# Range of the quadratic formula for a periodic Coulomb interaction

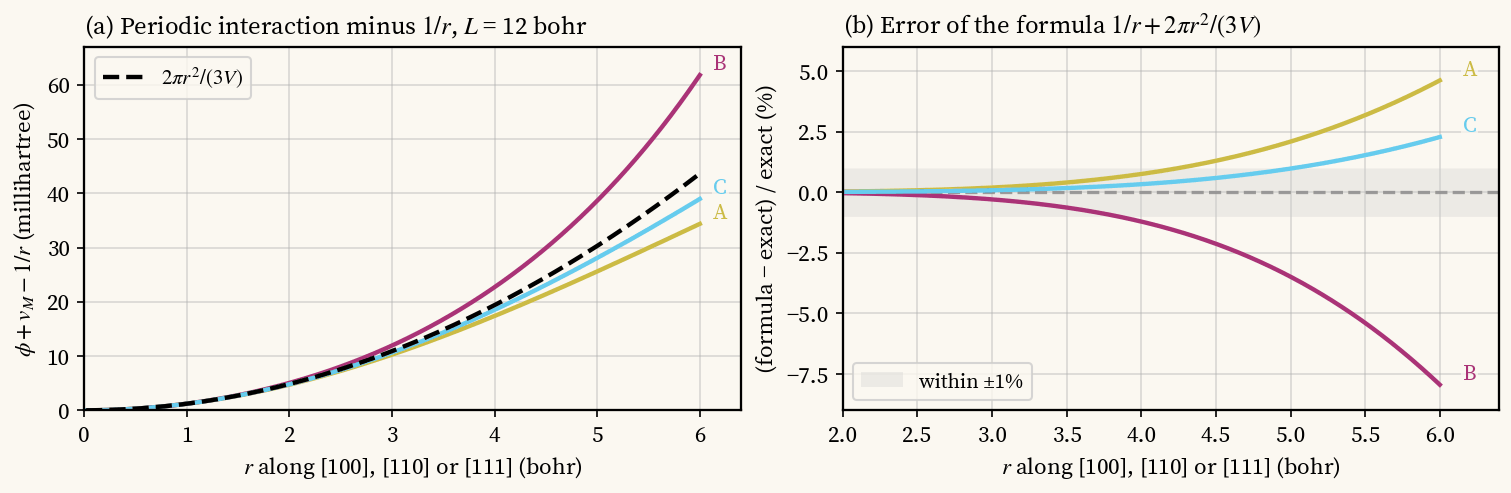

## Exercise

Exact exchange on a uniform $\mathbf k$ mesh uses a Coulomb interaction that repeats with the supercell. Here the supercell is a cube of edge $L$ and volume $V=L^3$. Let $\phi(\mathbf r)$ be the periodic interaction without its $Q=0$ Fourier term, and let the constant $v_M\propto 1/L$ be chosen so that $\phi+v_M-1/r$ vanishes at $r=0$. In Hartree atomic units,

$$\phi(\mathbf r)+v_M\approx\frac1r+\frac{2\pi r^2}{3V}.$$

The solid curves come from Ewald sums for $L=12$ bohr, along three directions from the origin. The letters A, B and C mean the same directions in both panels.

1. Assign [100], [110] and [111] to the letters. Use the fact that the part of $\phi+v_M$ missing from the formula obeys Laplace's equation near the origin.
2. Up to what $r/L$ is the formula within 1% along all three directions? How far would $1/r$ alone reach with the same tolerance?
3. At the limit found for the formula, how accurate is the quadratic term as an estimate of $\phi+v_M-1/r$?
4. A simple cubic crystal has lattice constant 6 bohr. Which is the coarsest $N\times N\times N$ mesh for which the formula stays within 1% along these directions for all separations up to 6 bohr?

## Solution

**1. Directions.** The leading missing term is of fourth order. It must have cubic symmetry and, as a solution of Laplace's equation that vanishes at the origin, a zero average over every small sphere. With $\mathbf n=\mathbf r/r$, this leaves one form:

$$K r^4\left(n_x^4+n_y^4+n_z^4-\tfrac35\right),$$

where $K$ is a constant and $\tfrac35$ is the spherical average of the first three terms. The bracket has these values:

| direction | bracket |
|---|---|
| [100] | $1-\tfrac35=+\tfrac25$ |
| [110] | $\tfrac12-\tfrac35=-\tfrac1{10}$ |
| [111] | $\tfrac13-\tfrac35=-\tfrac4{15}$ |

Whatever the sign of $K$, [100] stands alone on one side of the quadratic formula. In panel (a), one solid curve rises above the dashed line and two fall below it. The single one is B, so B is [100]. Of the other two, [111] must deviate more, which makes it A; C is [110].

The side on which B lies also gives $K>0$. This fits the geometry: the nearest periodic images of the charge sit along the cube axes, and approaching one raises the potential.

**2. Range.** The relative error depends only on $r/L$, because $\phi+v_M$, $1/r$ and the quadratic term each equal $1/L$ times a function of $\mathbf r/L$. A limit read for one cube therefore serves for all.

In panel (b), the first curve to leave the grey band is B, at about $r=3.8$ bohr. Hence

$$\frac rL\lesssim\frac{3.8}{12}\approx0.32.$$

The other two directions allow larger separations. To fourth order, [100] and [111] are the extremes of the bracket, so intermediate directions don't tighten this limit.

For $1/r$ alone, the whole height of a solid curve in panel (a) is the error. At $r=2$ bohr the curves are still close together, near 5 millihartree, while $1/r$ is 500 millihartree. That is 1%, so the bare interaction reaches only $r/L\approx2/12\approx0.17$. The quadratic term nearly doubles the usable distance.

**3. Accuracy of the correction.** At $r=3.8$ bohr,

$$\frac1r=263.2,\qquad \frac{2\pi r^2}{3V}=17.5\quad\text{millihartree}.$$

The formula gives 280.7 millihartree. Along [100] this is 1% too low, so the exact value is $280.7/0.99\approx283.5$ millihartree. The exact correction is then

$$283.5-263.2=20.3\ \text{millihartree},$$

and the quadratic term misses $20.3-17.5=2.8$ millihartree of it, or about 14%.

The same formula thus gives the total interaction to 1% and the finite-size correction only to about 14%. The large $1/r$ hides most of the error. If the correction itself is the quantity wanted, the range for a 1% tolerance is much shorter.

**4. Mesh.** The supercell edge is $L=6N$ bohr, so the largest separation corresponds to

$$\frac rL=\frac{6}{6N}=\frac1N.$$

The condition $1/N\lesssim0.32$ requires $N\gtrsim3.1$, and the coarsest suitable mesh is $4\times4\times4$.

Because $N=3$ fails narrowly, it deserves a check on the figure. Its largest separation has $r/L=1/3$, which is $r=4$ bohr on the axis of panel (b). Follow B to that point and compare it with the edge of the band. For $N=4$ the corresponding point is $r=3$ bohr, where all three curves are well inside. They also stay inside at every smaller separation shown, so the formula is good enough over the whole required range.